# Adding salt to a surfactant rinse: which way does the surface tension move?

The model system is an aqueous wafer rinse containing sodium octanoate, written NaA, at concentration $c$. It may also contain NaCl at concentration $c_s$. Its flat surface faces water vapour at fixed temperature $T$. Concentrations are in mol/m³, and 1 mol/m³ equals 1 mmol/L.

## Premises and conventions

- Both salts are fully dissociated, no aggregates form, and H⁺ and OH⁻ are left out of the balance.
- $\Gamma_i$ is the surface excess of species $i$ per area, with the dividing surface placed so that $\Gamma_{\text{water}}=0$.
- The interface as a whole is electrically neutral.
- Where concentrations replace activities, the solution is ideal dilute: $\mu_i=\mu_i^\circ(T)+RT\ln(c_i/c^\circ)$.

At fixed $T$ the Gibbs adsorption equation reads $d\gamma=-\sum_i\Gamma_i\,d\mu_i$, where the sum runs over the ions.

## The result

**One salt.** A formula unit has $\nu_+$ cations and $\nu_-$ anions, and $\nu=\nu_++\nu_-$. Neutrality forces $\Gamma_+=\nu_+\Gamma$ and $\Gamma_-=\nu_-\Gamma$, where $\Gamma$ is the excess of formula units. With the mean activity $a_\pm=(a_+^{\nu_+}a_-^{\nu_-})^{1/\nu}$ this gives

$$d\gamma=-\nu RT\,\Gamma\,d\ln a_\pm .$$

In ideal dilute solution $a_\pm$ is proportional to the salt concentration.

**Two salts sharing Na⁺.** Neutrality now reads $\Gamma_{\rm Na}=\Gamma_{\rm A}+\Gamma_{\rm Cl}$. Eliminating $\Gamma_{\rm Na}$ leaves

$$d\gamma=-\Gamma_{\rm A}\,d\mu_{\rm NaA}-\Gamma_{\rm Cl}\,d\mu_{\rm NaCl},$$

where, apart from constants, $\mu_{\rm NaA}=RT\ln[c(c+c_s)]$ and $\mu_{\rm NaCl}=RT\ln[c_s(c+c_s)]$, with concentrations in units of $c^\circ$. If $\Gamma_{\rm Cl}=0$, then

$$\left(\frac{\partial\gamma}{\partial\ln c}\right)_{c_s}=-RT\,\Gamma_{\rm A}\left(1+\frac{c}{c+c_s}\right).$$

**One excluded salt.** Let water keep its bulk density up to the surface, and let a salt of concentration $c_s$ be absent from a layer of fixed thickness $\tau$ and at its bulk concentration below it. Then $\Gamma=-c_s\tau$. Integrating from pure water, with tension $\gamma_0$, gives

$$\gamma-\gamma_0=\nu RT\,c_s\,\tau .$$

This is an upper bound for any salt whose depletion is confined to $\tau$: a local concentration cannot be negative, so $-\Gamma\le c_s\tau$ at each concentration along the integration.

## The question

The starting rinse has $c$ = 50 mol/m³ of NaA and no NaCl, at 298 K. The octanoate film has an assumed excess $\Gamma_m$ = 2 × 10⁻⁶ mol/m², taken as constant over the compositions considered. In (a) and (b), $\Gamma_{\rm A}=\Gamma_m$ and $\Gamma_{\rm Cl}=0$.

Predict the sign of each effect, then its size:

- **(a)** NaCl is added to $c_s$ = 100 mol/m³ at fixed $c$. What happens to $\gamma$, and to the slope $\partial\gamma/\partial\ln c$?
- **(b)** The same NaCl concentration is used, but $\gamma$ must keep its starting value. What octanoate concentration $c'$ is needed?
- **(c)** The octanoate is left out. How does $\gamma$ of the NaCl solution compare with that of pure water, if the ions are excluded from an assumed layer $\tau$ = 0.3 nm?
- **(d)** In (c), MgCl₂ replaces NaCl at the same molar concentration and the same $\tau$.
- **(e)** In (a), the dissolved ions are also excluded from a layer $\tau$, while the film stays in place.

## Reasoning first

**(a)** Chloride has no excess, but its partner Na⁺ raises $\mu_{\rm NaA}$. Since $\Gamma_{\rm A}>0$, the tension falls. The slope becomes weaker: a given relative increase of $c$ now produces a smaller relative increase of the total Na⁺ concentration. The factor therefore lies between 1 and 2.

**(b)** With $\Gamma_{\rm Cl}=0$, $\gamma$ depends on composition through $\mu_{\rm NaA}$ alone, and it decreases as $\mu_{\rm NaA}$ increases. Equal tension therefore means an equal product $c(c+c_s)$. The added Na⁺ must be offset by less octanoate. Because $c'(c'+c_s)=c^2$, we have $c'<c^2/c_s$, which is half of $c$ here.

**(c)** The excess is now negative, so the sign reverses and the tension rises.

**(d)** One formula unit supplies three ions instead of two. The rise grows by the factor 3/2.

**(e)** The film pulls the tension down when NaCl is added, and ion exclusion pushes it up. The sign depends on the sizes of the two terms, so it has to be calculated.

## Then the calculation

**(a)** At fixed $c$, $d\mu_{\rm NaA}=RT\,dc_s/(c+c_s)$. Integration gives

$$\Delta\gamma_a=-RT\,\Gamma_m\ln\left(1+\frac{c_s}{c}\right).$$

The tension falls by 5.44 mN/m. The slope factor drops from 2 to 1.33, so the slope changes from −9.91 to −6.61 mN/m per unit of $\ln c$. Anyone who reads the second slope with the salt-free factor 2 obtains an excess of 1.33 × 10⁻⁶ mol/m² instead of the model's 2 × 10⁻⁶ mol/m².

**(b)** The positive root of $c'(c'+c_s)=c^2$ is

$$c'=\frac{-c_s+\sqrt{c_s^2+4c^2}}{2},$$

which equals 20.7 mol/m³, below half the starting concentration as predicted.

**(c)** With $\nu=2$, the rise is $2RTc_s\tau$ = 0.149 mN/m.

**(d)** With $\nu=3$, it is $3RTc_s\tau$ = 0.223 mN/m.

**(e)** The excesses are now $\Gamma_{\rm A}=\Gamma_m-c\tau$ and $\Gamma_{\rm Cl}=-c_s\tau$. At fixed $c$ the two-salt equation becomes

$$\frac{d\gamma}{RT}=-\frac{\Gamma_m-c\tau}{c+c_s}\,dc_s+c_s\tau\left(\frac{1}{c_s}+\frac{1}{c+c_s}\right)dc_s .$$

The terms in $\tau$ add up to $2\tau\,dc_s$, so

$$\Delta\gamma_e=-RT\,\Gamma_m\ln\left(1+\frac{c_s}{c}\right)+2RT\,c_s\,\tau .$$

The correction to (a) is the same as the whole rise in (c). The tension still falls, by 5.30 mN/m.

## Summary

| Change | Effect | Size in the model |
|---|---|---|
| (a) NaCl added, $c$ fixed | $\gamma$ falls | 5.44 mN/m |
| (b) NaCl added, $\gamma$ fixed | less octanoate needed | 50 → 20.7 mol/m³ |
| (c) NaCl alone, against pure water | $\gamma$ rises | 0.149 mN/m |
| (d) MgCl₂ alone, against pure water | $\gamma$ rises | 0.223 mN/m |
| (e) as (a), with ion exclusion | $\gamma$ falls | 5.30 mN/m |

The same NaCl thus lowers the tension when an octanoate film is present and raises it when the film is absent. In the first case it acts through the chemical potential of the adsorbed salt, in the second through its own negative excess.

With the octanoate film the curve falls, most steeply at the first additions of NaCl, whereas without octanoate it rises slowly along a straight line. Plotted is the change in $\gamma$ from the NaCl-free liquid against $c_s$, with ion exclusion in both cases, at $T$ = 298 K and $\tau$ = 0.3 nm. The film curve is for $c$ = 50 mol/m³ and $\Gamma_m$ = 2 × 10⁻⁶ mol/m².

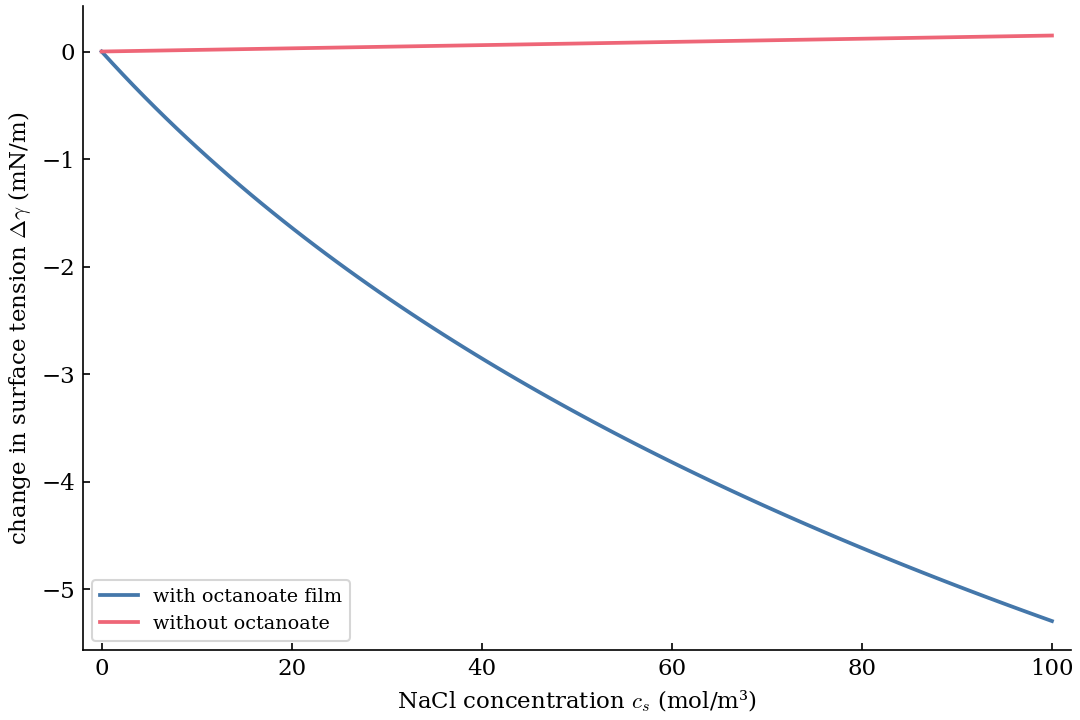

